## Does a square cavity in HfO$_2$ stay square under isotropic atomic layer etching?

**Question.** A long cavity of square cross-section runs through a block of HfO$_2$. I recess its walls with $N$ saturated isotropic cycles, each of which removes a depth $d$. What shape does the cross-section have afterwards? Do the cycles add up to one etch of depth $Nd$ even at the corners, and does a corner of the solid that points into the vapour behave in the same way as a corner of the cavity?

---

**Answer.** The cycles add up to one etch of depth $R=Nd$, corners included. A sharp outside corner of the solid stays sharp. A sharp inside corner, such as each corner of your cavity, becomes an arc of radius $R$ centred on the original corner.

### Premises and conventions

An *outside* corner is one where the solid fills an angle smaller than $\pi$. At an *inside* corner the vapour fills an angle smaller than $\pi$. The model rests on these premises:

1. The HfO$_2$ is homogeneous, and nothing is redeposited.
2. Each cycle saturates everywhere on the surface, with the same $d$ in every cycle.
3. Removal is isotropic: a cycle removes precisely those solid points whose distance from the vapour, measured at the start of that cycle, is at most $d$.
4. The structure is unchanged by a shift along its axis, and its ends are left out.

By premise 4, the vapour point nearest to a solid point lies in the same cross-section: moving a vapour point parallel to the axis into that plane keeps it in the vapour and shortens any distance that had an axial part. The problem is therefore planar.

Let $V_n$ be the vapour region after $n$ cycles, taken as a closed set, and let $B_r$ be the closed disk of radius $r$ about the origin. Write $A\oplus B=\{a+b: a\in A,\ b\in B\}$. A closed set contains a nearest point to any given point, so premise 3 reads

$$V_{n+1}=\{p:\operatorname{dist}(p,V_n)\le d\}=V_n\oplus B_d .$$

This operation is a dilation of the vapour by $d$. The sum of a closed set and a closed disk is closed, so the step can be repeated.

### Step 1: $N$ cycles equal one dilation

First, $B_r\oplus B_s=B_{r+s}$ for $r,s>0$:

- If $|u|\le r$ and $|v|\le s$, the triangle inequality gives $|u+v|\le r+s$.
- Conversely, if $|p|\le r+s$, split it as
$$p=\frac{r}{r+s}\,p+\frac{s}{r+s}\,p .$$
The two parts have lengths at most $r$ and $s$.

Vector addition is associative, and so is $\oplus$. If $V_n=V_0\oplus B_{nd}$, then

$$V_{n+1}=(V_0\oplus B_{nd})\oplus B_d=V_0\oplus(B_{nd}\oplus B_d)=V_0\oplus B_{(n+1)d}.$$

The case $n=1$ is the cycle itself, so induction gives

$$\boxed{V_N=V_0\oplus B_R,\qquad R=Nd.}$$

No assumption about the shape of $V_0$ was used. What remains is to dilate each type of corner once, by $R$.

### Step 2: the outside corner stays sharp

Let the solid fill a wedge of angle $\theta$, with $0<\theta<\pi$ and apex $O$ at the origin. With unit normals $m_1,m_2$ pointing into the solid,

$$S_0=\{p: p\cdot m_1>0\ \text{and}\ p\cdot m_2>0\}.$$

The vapour is the *union* of the half-planes $H_i=\{p:p\cdot m_i\le0\}$. A dilation acts on each point of a set separately, so the dilation of a union is the union of the dilations.

A dilated half-plane is $\{p:p\cdot m_i\le R\}$. Indeed, $(v+b)\cdot m_i\le 0+R$ for $v\in H_i$ and $b\in B_R$. Conversely, if $p\cdot m_i\le R$, then $p-Rm_i$ lies in $H_i$, at distance $R$ from $p$. The remaining solid is

$$S_N=\{p: p\cdot m_1>R\ \text{and}\ p\cdot m_2>R\}.$$

This is the same wedge, shifted. Its apex $q$ satisfies $q\cdot m_1=q\cdot m_2=R$. It lies on the bisector, where $q\cdot m_i=|q|\sin(\theta/2)$, so

$$|q|=\frac{R}{\sin(\theta/2)} .$$

The corner keeps its angle and its sharpness while its tip recedes by more than $R$.

### Step 3: the inside corner becomes an arc

Now let the vapour fill a wedge of angle $\beta$, with $0<\beta<\pi$ and apex $O$. Let $e_1,e_2$ be unit vectors along its edges, and $n_1,n_2$ the unit normals to those edges pointing into the solid. Then

$$V_0=\{a_1e_1+a_2e_2:\ a_1,a_2\ge0\},\qquad n_i\cdot e_i=0,\qquad n_1\cdot e_2=n_2\cdot e_1=-\sin\beta .$$

Going round $O$, the directions $e_1,e_2,n_2,n_1$ divide the plane into $V_0$ with angle $\beta$, a quadrant beside each edge with angle $\pi/2$, and a sector between the normals. The sector has angle $2\pi-\beta-\pi=\pi-\beta$.

**Beside an edge.** Take $p=s\,e_1+t\,n_1$ with $s,t\ge0$. For any $v=a_1e_1+a_2e_2$ in the vapour,

$$|p-v|^2=t^2+2t\,a_2\sin\beta+|v-s\,e_1|^2\ \ge\ t^2 ,$$

with equality at $v=s\,e_1$. The distance to the vapour is $t$, so the new front is the straight line $t=R$. The same argument with the indices exchanged covers the other edge.

**Between the normals.** Take $p=t_1n_1+t_2n_2$ with $t_1,t_2\ge0$. Then

$$p\cdot v=-(t_1a_2+t_2a_1)\sin\beta\le0,$$

$$|p-v|^2=|p|^2-2\,p\cdot v+|v|^2\ \ge\ |p|^2 ,$$

with equality at $v=0$. Every point of this sector has the old corner $O$ as its nearest vapour point. The front is therefore

$$\boxed{|p|=R=Nd,}$$

an arc of radius $Nd$ and angle $\pi-\beta$ centred on $O$. It meets the straight fronts at $Rn_1$ and $Rn_2$. There the arc and the line are both perpendicular to the normal, so they join without a kink.

The contrast with Step 2 is geometric. Extending the shifted walls would make them meet at distance $R/\sin(\beta/2)$ from $O$. This exceeds $R$, so that meeting point is still solid.

### Step 4: the whole square cavity

Let the cavity initially be $|x|\le a/2$, $|y|\le a/2$, and let the HfO$_2$ extend farther than $R$ from it in every direction. The squared distance to a point of the square is a sum of an $x$ part and a $y$ part, which can be minimised separately. Hence

$$\operatorname{dist}^2=X^2+Y^2,\quad X=\max(|x|-a/2,\,0),\quad Y=\max(|y|-a/2,\,0).$$

The opened region $X^2+Y^2\le R^2$ consists of the old square, four rectangles of sides $a$ and $R$, and four quarter disks of radius $R$. Its area is

$$A_N=a^2+4aR+\pi R^2 .$$

A sharp square with the same wall-to-wall width $a+2R$ has area $a^2+4aR+4R^2$. The four corners together therefore retain HfO$_2$ of cross-sectional area

$$\Delta A=(4-\pi)R^2 .$$

Along a diagonal, the sharp corner would lie at $\sqrt2\,R$ from the old corner and the arc lies at $R$. The gap is $(\sqrt2-1)R$.

### Numerical illustration

Take a cavity of initial side $a=$ 40 nm and apply $N=$ 60 cycles, with an assumed etch per cycle $d=$ 0.2 nm. The results belong to this model cavity.

| Quantity | Formula | Value |
|---|---|---|
| Wall recess and corner radius | $R=Nd$ | 12 nm |
| Final wall-to-wall width | $a+2R$ | 64 nm |
| Straight part of each wall | $a$ | 40 nm |
| Arc length at each corner | $\pi R/2$ | 18.8 nm |
| Final open area | $a^2+4aR+\pi R^2$ | 3972 nm² |
| HfO$_2$ retained in the four corners | $(4-\pi)R^2$ | 124 nm² |
| Diagonal gap to the sharp corner | $(\sqrt2-1)R$ | 4.97 nm |

The cavity ends as a square with rounded corners: its walls are 64 nm apart, and each corner is a quarter circle of radius 12 nm about the corner where the etch began.

The tip of an outside corner recedes farther the sharper the corner is, whereas the front at an inside corner recedes by the same $R$ at every angle; the two agree only in the limit of a flat wall. Plotted is the distance from the original corner to the new front along the bisector, for fixed $N=$ 60 and $d=$ 0.2 nm. At a right angle the outside tip recedes by 17.0 nm and the inside arc by 12 nm.

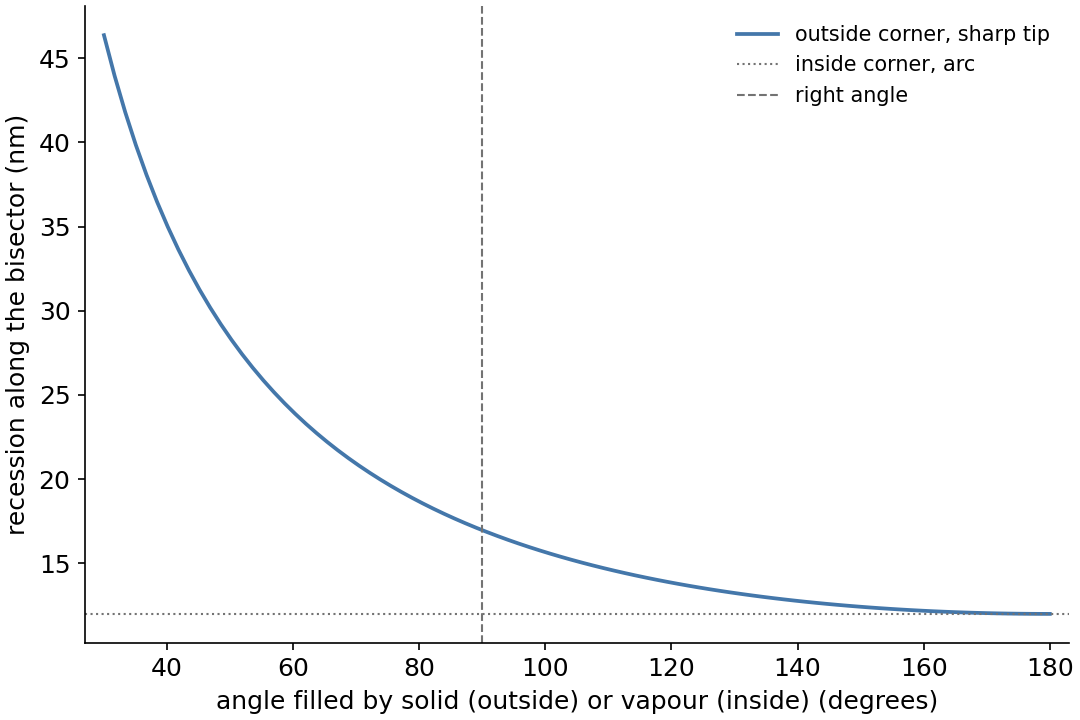

